# Appendix A. Sampling error of quartile-based part-average limits

## A.1 Premises and definitions

A part-average test rejects a part whose reading lies outside limits computed from a reference sample. The limits are functions of finitely many readings, so they are random variables. Their distribution follows from three premises.

1. The reference readings $X_1,\dots,X_n$ are independent and Gaussian, with common mean $\mu$ and standard deviation $\sigma>0$. For a leakage current $I$ the reading is the natural logarithm $X=\ln(I/I_0)$, where $I_0$ is a fixed reference current.
2. The limits lie $k$ estimated standard deviations on either side of the estimated centre. The multiplier $k>0$ does not depend on $n$.
3. A part judged against the limits is independent of the reference sample.

Except in Section A.6 and its numerical evaluation, the results are limits for $n\to\infty$. The arrow $\Rightarrow$ denotes convergence in distribution, and $\mathcal N(0,a^2)$ is the centred Gaussian law of variance $a^2$. If an estimator $T$ of a quantity $\theta$ satisfies $\sqrt n\,(T-\theta)\Rightarrow\mathcal N(0,a^2)$, its asymptotic standard error is defined as $\operatorname{se}(T)=a/\sqrt n$.

The standard Gaussian density and distribution function are

$$
\varphi(y)=\frac{e^{-y^2/2}}{\sqrt{2\pi}},\qquad \Phi(y)=\int_{-\infty}^{y}\varphi(t)\,dt ,
$$

and the quantile $z_p$ is defined by $\Phi(z_p)=p$ for $0<p<1$. Write $z=z_{3/4}$. Since $\varphi$ is even, $z_{1/4}=-z$ and $z_{1/2}=0$. Solving $\Phi(z)=3/4$ gives $z$ = 0.6745. The population quartiles are $\mu\pm z\sigma$, so the population interquartile range is $2z\sigma$, with $2z$ = 1.349.

Let $X_{(1)}\le\dots\le X_{(n)}$ be the ordered readings. The sample quantile of order $p$ is taken to be $X_{(r)}$ with rank $r=\lceil np\rceil$, the smallest integer not below $np$. The sample quantiles of orders $1/4$, $1/2$ and $3/4$ are called $Q_1$, $M$ and $Q_3$. The robust sigma estimate and the quartile-based limits are

$$
\hat\sigma_Q=\frac{Q_3-Q_1}{2z},\qquad L_\pm=M\pm k\,\hat\sigma_Q . \tag{A1}
$$

They are compared with the moment-based limits

$$
L^{s}_\pm=\bar X\pm k\,s,\qquad \bar X=\frac1n\sum_{i=1}^n X_i,\qquad s^2=\frac{1}{n-1}\sum_{i=1}^n\left(X_i-\bar X\right)^2 . \tag{A2}
$$

Both pairs estimate the nominal limits $\mu\pm k\sigma$.

The standardised readings $Y_i=(X_i-\mu)/\sigma$ are independent standard Gaussian variables. Standardisation preserves order, so $X_{(r)}=\mu+\sigma Y_{(r)}$. It is therefore enough to find the errors for the $Y_i$ and multiply them by $\sigma$.

## A.2 Joint limit law of the sample quantiles

The limits (A1) combine three quantiles of one sample, so their joint law is needed. It is obtained by turning statements about quantiles into statements about counts, which are sums of independent terms.

**Step 1: from a quantile to a count.** Let $N(y)$ be the number of the $Y_i$ that do not exceed $y$. It is binomial with $n$ trials and success probability $\Phi(y)$. The $r$-th smallest value is at most $y$ precisely when at least $r$ values are at most $y$:

$$
Y_{(r)}\le y\iff N(y)\ge r .
$$

Define the scaled quantile error and the scaled count deficit by

$$
T_{n,p}=\sqrt n\,\left(Y_{(r)}-z_p\right),\qquad W_n(y)=\frac{n\Phi(y)-N(y)}{\sqrt n}.
$$

Fix a real number $t$ and put $y_n=z_p+t/\sqrt n$. The event $T_{n,p}\le t$ is the event $Y_{(r)}\le y_n$, and hence the event $N(y_n)\ge r$. Subtracting both sides of the last inequality from $n\Phi(y_n)$ and dividing by $\sqrt n$ gives

$$
T_{n,p}\le t\iff W_n(y_n)\le\frac{n\Phi(y_n)-r}{\sqrt n}. \tag{A3}
$$

**Step 2: the right-hand side.** The derivative of $\varphi$ is bounded, so Taylor's theorem gives

$$
\Phi(y_n)=p+\varphi(z_p)\frac{t}{\sqrt n}+O(1/n).
$$

The rank satisfies $r=np+O(1)$. The terms $np$ cancel in the numerator of (A3), leaving

$$
\frac{n\Phi(y_n)-r}{\sqrt n}=\varphi(z_p)\,t+O\!\left(n^{-1/2}\right). \tag{A4}
$$

**Step 3: the left-hand side.** Up to sign, $W_n(y_n)-W_n(z_p)$ is the number of values between $z_p$ and $y_n$, minus its mean, divided by $\sqrt n$. That number is binomial with success probability $\Delta_n=|\Phi(y_n)-p|$. The difference therefore has mean zero and variance $\Delta_n(1-\Delta_n)$, which tends to zero. By Chebyshev's inequality,

$$
W_n(y_n)-W_n(z_p)\to0\quad\text{in probability}. \tag{A5}
$$

**Step 4: the central limit theorem.** Let $\mathbf 1\{\cdot\}$ be one when its condition holds and zero otherwise. Then

$$
W_n(z_p)=\frac1{\sqrt n}\sum_{i=1}^n\left(p-\mathbf 1\{Y_i\le z_p\}\right)
$$

is a normalised sum of independent, identically distributed, bounded terms of mean zero. For $p\le q$, a value below $z_p$ is also below $z_q$, so the product of the two indicators equals the first of them. The covariance of the terms for orders $p$ and $q$ is thus

$$
\mathrm E\left[\mathbf 1\{Y_i\le z_p\}\,\mathbf 1\{Y_i\le z_q\}\right]-pq=p-pq=p(1-q). \tag{A6}
$$

By the multivariate central limit theorem, the $W_n(z_p)$ for any finite set of orders converge jointly to centred Gaussian variables $W_p$ with the covariances (A6).

**Step 5: back to the quantiles.** Apply (A3) to orders $p_1,\dots,p_m$ with thresholds $t_1,\dots,t_m$. By (A4), (A5) and Slutsky's theorem,

$$
\Pr\left(T_{n,p_j}\le t_j\ \text{for all } j\right)\to\Pr\left(\frac{W_{p_j}}{\varphi(z_{p_j})}\le t_j\ \text{for all } j\right).
$$

The scaled quantile errors therefore converge jointly to the centred Gaussian variables $W_p/\varphi(z_p)$, whose covariances are

$$
C(p,q)=\frac{p(1-q)}{\varphi(z_p)\,\varphi(z_q)},\qquad p\le q . \tag{A7}
$$

The argument used no property of the rank beyond $r=np+O(1)$. A quantile interpolated between two adjacent order statistics with such ranks lies between them. The joint distribution function of interpolated quantiles is then enclosed between two functions with the same limit, so (A7) holds for that convention too.

## A.3 Standard error of the robust sigma estimate

Put $f=\varphi(z)=\varphi(-z)$ and $f_0=\varphi(0)=1/\sqrt{2\pi}$. Evaluating (A7) at the orders $1/4$, $1/2$ and $3/4$ gives the limiting covariance matrix of the errors of $(Q_1,M,Q_3)$, each multiplied by $\sqrt n/\sigma$:

$$
\Sigma=\begin{pmatrix}
\dfrac{3}{16f^2}&\dfrac{1}{8ff_0}&\dfrac{1}{16f^2}\\[2ex]
\dfrac{1}{8ff_0}&\dfrac{1}{4f_0^2}&\dfrac{1}{8ff_0}\\[2ex]
\dfrac{1}{16f^2}&\dfrac{1}{8ff_0}&\dfrac{3}{16f^2}
\end{pmatrix}. \tag{A8}
$$

A linear combination of jointly Gaussian variables with coefficient vector $\mathbf a$ is Gaussian with variance $\mathbf a^{\mathsf T}\Sigma\,\mathbf a$. For the interquartile range, $\mathbf a=(-1,0,1)^{\mathsf T}$ and

$$
\Sigma_{11}+\Sigma_{33}-2\Sigma_{13}=\frac{3+3-2}{16f^2}=\frac{1}{4f^2}. \tag{A9}
$$

The two quartiles have limiting correlation $\Sigma_{13}/\Sigma_{11}=1/3$. Their common motion cancels in the difference, which lowers the variance to $2/3$ of the sum of their separate variances.

Equation (A9) can also be read directly from the counts. The difference $W_n(z)-W_n(-z)$ equals $(n/2-N_{\mathrm{mid}})/\sqrt n$, where $N_{\mathrm{mid}}$ is the number of readings between the population quartiles. This number is binomial with success probability $1/2$, so the difference has variance $1/4$. Division by the density $f$ converts a count deficit into a displacement and gives the variance $1/(4f^2)$ again.

Dividing the range by $2z$, as in (A1), divides its variance by $4z^2$. With $f^2=e^{-z^2}/(2\pi)$ the result is

$$
\sqrt n\,\frac{\hat\sigma_Q-\sigma}{\sigma}\Rightarrow\mathcal N(0,v_Q),\qquad v_Q=\frac{1}{16z^2f^2}=\frac{\pi e^{z^2}}{8z^2}. \tag{A10}
$$

The standard error of the robust sigma estimate is therefore

$$
\operatorname{se}(\hat\sigma_Q)=\frac{1}{4zf}\,\frac{\sigma}{\sqrt n}. \tag{A11}
$$

Here $f$ = 0.3178 and $v_Q$ = 1.360, so the standard error is 1.17 $\sigma/\sqrt n$.

## A.4 The sample standard deviation and the efficiency

In standardised variables, with $\bar Y$ the mean of the $Y_i$, definition (A2) reads

$$
\frac{s^2}{\sigma^2}=\frac{n}{n-1}\left(\frac1n\sum_{i=1}^nY_i^2-\bar Y^2\right).
$$

The variable $\sqrt n\,\bar Y$ is standard Gaussian for every $n$, so $\sqrt n\,\bar Y^2$ tends to zero in probability. The prefactor is $1+O(1/n)$. Hence

$$
\sqrt n\left(\frac{s^2}{\sigma^2}-1\right)=\frac1{\sqrt n}\sum_{i=1}^n\left(Y_i^2-1\right)+R_n ,
$$

where the remainder $R_n$ tends to zero in probability.

Since $\varphi'(y)=-y\varphi(y)$, integration by parts gives $\mathrm E[Y^m]=(m-1)\,\mathrm E[Y^{m-2}]$ for integers $m\ge2$. Thus $\mathrm E[Y^2]=1$, $\mathrm E[Y^3]=0$ and $\mathrm E[Y^4]=3$, and

$$
\operatorname{Var}(Y^2-1)=3-1=2,\qquad \operatorname{Cov}(Y,\,Y^2-1)=0 .
$$

By the central limit theorem, $\sqrt n\,\bar Y$ and $\sqrt n\,(s^2/\sigma^2-1)$ converge jointly to independent Gaussian variables with variances $1$ and $2$.

The delta method states that a function differentiable at the limiting value multiplies the limiting variance by the square of its derivative there. The square root has derivative $1/2$ at argument $1$, so the variance for $s/\sigma$ is $2\times(1/2)^2=1/2$:

$$
\sqrt n\,\frac{s-\sigma}{\sigma}\Rightarrow\mathcal N\!\left(0,\tfrac12\right),\qquad \operatorname{se}(s)=\frac{\sigma}{\sqrt{2n}} . \tag{A12}
$$

This standard error is 0.71 $\sigma/\sqrt n$.

The asymptotic efficiency of $\hat\sigma_Q$ relative to $s$ is defined as the ratio of the limiting variances:

$$
\eta=\frac{1/2}{v_Q}=8z^2f^2=\frac{4z^2e^{-z^2}}{\pi}. \tag{A13}
$$

Its value is 36.8 percent, whatever $\mu$ and $\sigma$ are. Both squared standard errors vary as $1/n$, so the quartile estimate needs $1/\eta$ = 2.72 times as many parts as $s$ to reach the same standard error. At equal sample size its standard error is larger by the factor $\eta^{-1/2}$ = 1.65.

## A.5 Standard error of the limits

Each limit contains the error of the median as well as that of the spread. From (A8), the limiting variance of the median and its covariance with the interquartile range are

$$
\Sigma_{22}=\frac1{4f_0^2}=\frac\pi2,\qquad \Sigma_{23}-\Sigma_{21}=0 .
$$

The limit law is jointly Gaussian, so zero covariance makes the errors of $M$ and $\hat\sigma_Q$ independent in the limit. Their variances add in $L_\pm=M\pm k\hat\sigma_Q$, the second with weight $k^2$:

$$
\operatorname{se}(L_\pm)=\sigma\sqrt{\frac{V_Q}{n}},\qquad V_Q=\frac\pi2+k^2v_Q=\frac\pi2+\frac{k^2}{16z^2f^2}. \tag{A14}
$$

Equation (A14) is the sampling error of the quartile-based part-average limits. The errors of $\bar X$ and $s$ are likewise independent in the limit, by Section A.4, and the same addition gives

$$
\operatorname{se}(L^s_\pm)=\sigma\sqrt{\frac{V_s}{n}},\qquad V_s=1+\frac{k^2}{2}. \tag{A15}
$$

The efficiency of a quartile-based limit relative to a moment-based one is $V_s/V_Q$. Let $\lambda=\pi/(2V_Q)$ be the share of the median in $V_Q$, so that $1-\lambda=k^2v_Q/V_Q$ is the share of the spread. Then

$$
\frac{V_s}{V_Q}=\frac{1}{V_Q}+\frac{k^2}{2V_Q}=\lambda\,\frac2\pi+(1-\lambda)\,\eta . \tag{A16}
$$

This is a weighted mean of $2/\pi$, the efficiency of the median relative to $\bar X$, and of $\eta$, which is smaller. As $k$ grows from zero, $\lambda$ falls from one towards zero. The efficiency of the limit therefore falls monotonically from 63.7 percent towards 36.8 percent.

The two limits share the error of the median with equal signs and the error of the spread with opposite signs. Their limiting covariance, in units of $\sigma^2/n$, is $\pi/2-k^2v_Q$, and their correlation is

$$
\frac{\pi/2-k^2v_Q}{\pi/2+k^2v_Q}. \tag{A17}
$$

It is negative when $k$ exceeds $\sqrt{\pi/(2v_Q)}$ = 1.07. Above that value, changes in the width of the acceptance window contribute more to the variance of each limit than shifts of its centre do.

## A.6 Moments at finite sample size

The variance of the limits at a given $n$ can be reduced to quadratures, which allows a direct comparison with (A14). Take $n=4r-1$ with $r$ a positive integer. The ranks of $Q_1$, $M$ and $Q_3$ are then $r$, $2r$ and $3r$.

The reflection $Y_i\to-Y_i$ leaves the distribution of the sample unchanged and exchanges rank $j$ with rank $4r-j$. It reverses the sign of $Y_{(2r)}$ and preserves the range $D=Y_{(3r)}-Y_{(r)}$. The mean of $Y_{(2r)}$ and its covariance with $D$ thus equal their own negatives, and both vanish. Consequently

$$
\operatorname{Var}(L_\pm)=\sigma^2\left(\mathrm E\left[Y_{(2r)}^2\right]+\frac{k^2}{4z^2}\operatorname{Var}D\right). \tag{A18}
$$

For the median to lie at $y$, one value must be at $y$, with $2r-1$ values below it and $2r-1$ above. Counting the assignments of the $n$ parts to these groups gives the density

$$
g_M(y)=\frac{n!}{[(2r-1)!]^2}\,\Phi(y)^{2r-1}\,[1-\Phi(y)]^{2r-1}\,\varphi(y). \tag{A19}
$$

For the quartiles to lie at $x$ and $y>x$, one value must be at each point, with $r-1$ values below $x$, $2r-1$ between the points and $r-1$ above $y$. Their joint density is

$$
g_Q(x,y)=\frac{n!\;\Phi(x)^{r-1}\,[\Phi(y)-\Phi(x)]^{2r-1}\,[1-\Phi(y)]^{r-1}}{[(r-1)!]^2\,(2r-1)!}\,\varphi(x)\,\varphi(y). \tag{A20}
$$

Integrating $y^2$ against (A19), and $y-x$ and its square against (A20), supplies the moments in (A18).

## A.7 Consequences for rejects and escapes

Consider the upper limit in standardised form, $U=(L_+-\mu)/\sigma$. It has centre $k$ and asymptotic standard error $w=\sqrt{V/n}$, with $V=V_Q$. The formulas of this section also hold for the moment-based limit, with $L^s_+$ in place of $L_+$ and $V=V_s$.

**Range of the limit.** Choose a probability $\gamma$ between zero and one, and define $u$ by $\Phi(u)=(1+\gamma)/2$. The probability that $|U-k|\le uw$ tends to $\gamma$. For logarithmic readings, the median current is $I_{\mathrm{med}}=I_0e^\mu$ and the nominal current limit is $I_*=I_{\mathrm{med}}e^{k\sigma}$. The estimated current limit is $I_+=I_0e^{L_+}=I_*e^{\sigma(U-k)}$. The exponential is increasing, so with the same probability

$$
I_*\,e^{-u\sigma w}\le I_+\le I_*\,e^{u\sigma w}. \tag{A21}
$$

**False rejects.** By premise 3, a later part from the Gaussian population exceeds a given upper limit with probability $\alpha=1-\Phi(U)$. This is a decreasing function of $U$, so the event (A21) is the same as the event

$$
1-\Phi(k+uw)\le\alpha\le1-\Phi(k-uw). \tag{A22}
$$

**Escapes.** An anomalous part with the fixed reading $\mu+d\sigma$, where $d>k$, fails the nominal limit. It escapes the estimated limit when $U\ge d$. The distribution function of $(U-k)/w$ converges to the continuous function $\Phi$, and by Pólya's theorem the convergence is uniform. The escape probability, taken over reference samples, is therefore

$$
P_{\mathrm{esc}}=\Phi\!\left(\frac{k-d}{w}\right)+o(1), \tag{A23}
$$

where the absolute remainder tends to zero uniformly in $d$. Sampling error thus spreads the transition from passing to failing over a band of readings whose scale is $\sigma w$.

**Sample size.** For the range (A21) to lie within a factor $\rho>1$ of the nominal limit, $u\sigma\sqrt{V/n}$ must not exceed $\ln\rho$. Solving for $n$ gives

$$
n\ge V\left(\frac{u\,\sigma}{\ln\rho}\right)^2 . \tag{A24}
$$

## A.8 Numerical illustration: log-leakage screening of SiC Schottky diodes

Take a model population of SiC Schottky diodes whose reverse leakage currents, read at one fixed bias and temperature, are independent and lognormal. Its assumed parameters are a median current of 10 nA and a standard deviation $\sigma$ = 0.5 of $\ln I$. An anomalous diode is assigned an assumed leakage of 250 nA. All results below belong to this model.

The reference sample has $n$ = 199 diodes, and the screen applies the upper limit with $k$ = 6. The nominal limit is $I_*$ = 201 nA, with a false-reject probability of 9.9 × 10⁻¹⁰. The anomalous diode lies above this limit, at $d$ = 6.44.

Equations (A14) and (A15) give $V_Q$ = 50.5 and $V_s$ = 19, so the efficiency of the limit is 37.6 percent. The spread estimate accounts for 96.9 percent of $V_Q$.

The quartiles and the median have ranks 50, 150 and 100, respectively, so Section A.6 applies. Numerical integration of (A19) and (A20) gives a mean of 1.005 for $\hat\sigma_Q/\sigma$. It gives standard deviations of 0.0414 for $\hat\sigma_Q$ and, through (A18), 0.252 for $L_+$. Both standard deviations agree with the asymptotic standard errors in the table to within one percent.

The table uses the limit laws at this $n$, with $\gamma$ = 0.95 and $\rho$ = 1.2.

| Quantity | Quartile-based | Moment-based |
|---|---|---|
| Standard error of the sigma estimate, (A11) and (A12) | 0.0413 | 0.0251 |
| Standard error of the upper limit in $\ln I$, (A14) and (A15) | 0.252 | 0.154 |
| Range of the current limit in nA, (A21) | 123 to 329 | 148 to 272 |
| Range of the false-reject probability, (A22) | 1.4 × 10⁻¹² to 2.7 × 10⁻⁷ | 2.0 × 10⁻¹¹ to 3.4 × 10⁻⁸ |
| Escape probability of the anomalous diode in percent, (A23) | 19 | 7.8 |
| Diodes needed to hold the limit within the factor $\rho$, (A24) | 1461 | 549 |

With 199 reference diodes, the quartile-based current limit of the model is uncertain by a factor of 1.64 in either direction at probability 0.95. The diode leaking 250 nA, which the nominal limit rejects, passes for about 19 percent of reference samples. Reducing the uncertainty factor to 1.2 takes 1461 diodes, which is 2.66 times the number required by the moment-based limit.

How quickly does a larger reference sample narrow the range of the current limit? The plot shows the asymptotic uncertainty factor $e^{u\sigma w}$ of (A21) against $n$ for both kinds of limit, with $\sigma$ = 0.5, $k$ = 6 and $\gamma$ = 0.95 held fixed. Its logarithm falls only as $1/\sqrt n$, so the moment-based curve reaches the target $\rho$ = 1.2 at 549 diodes, while the quartile-based curve, which lies higher throughout, reaches it at 1461.

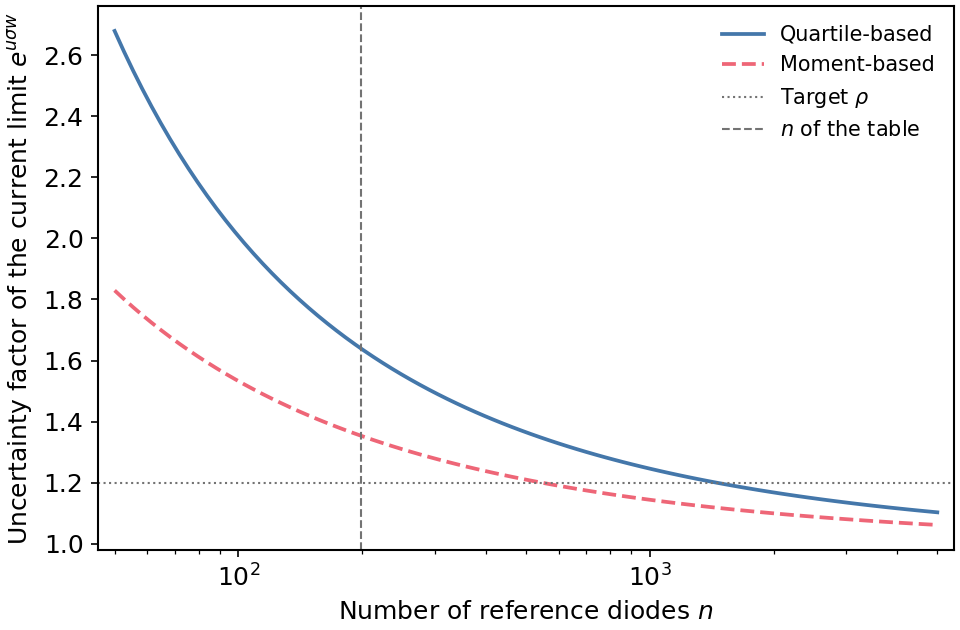

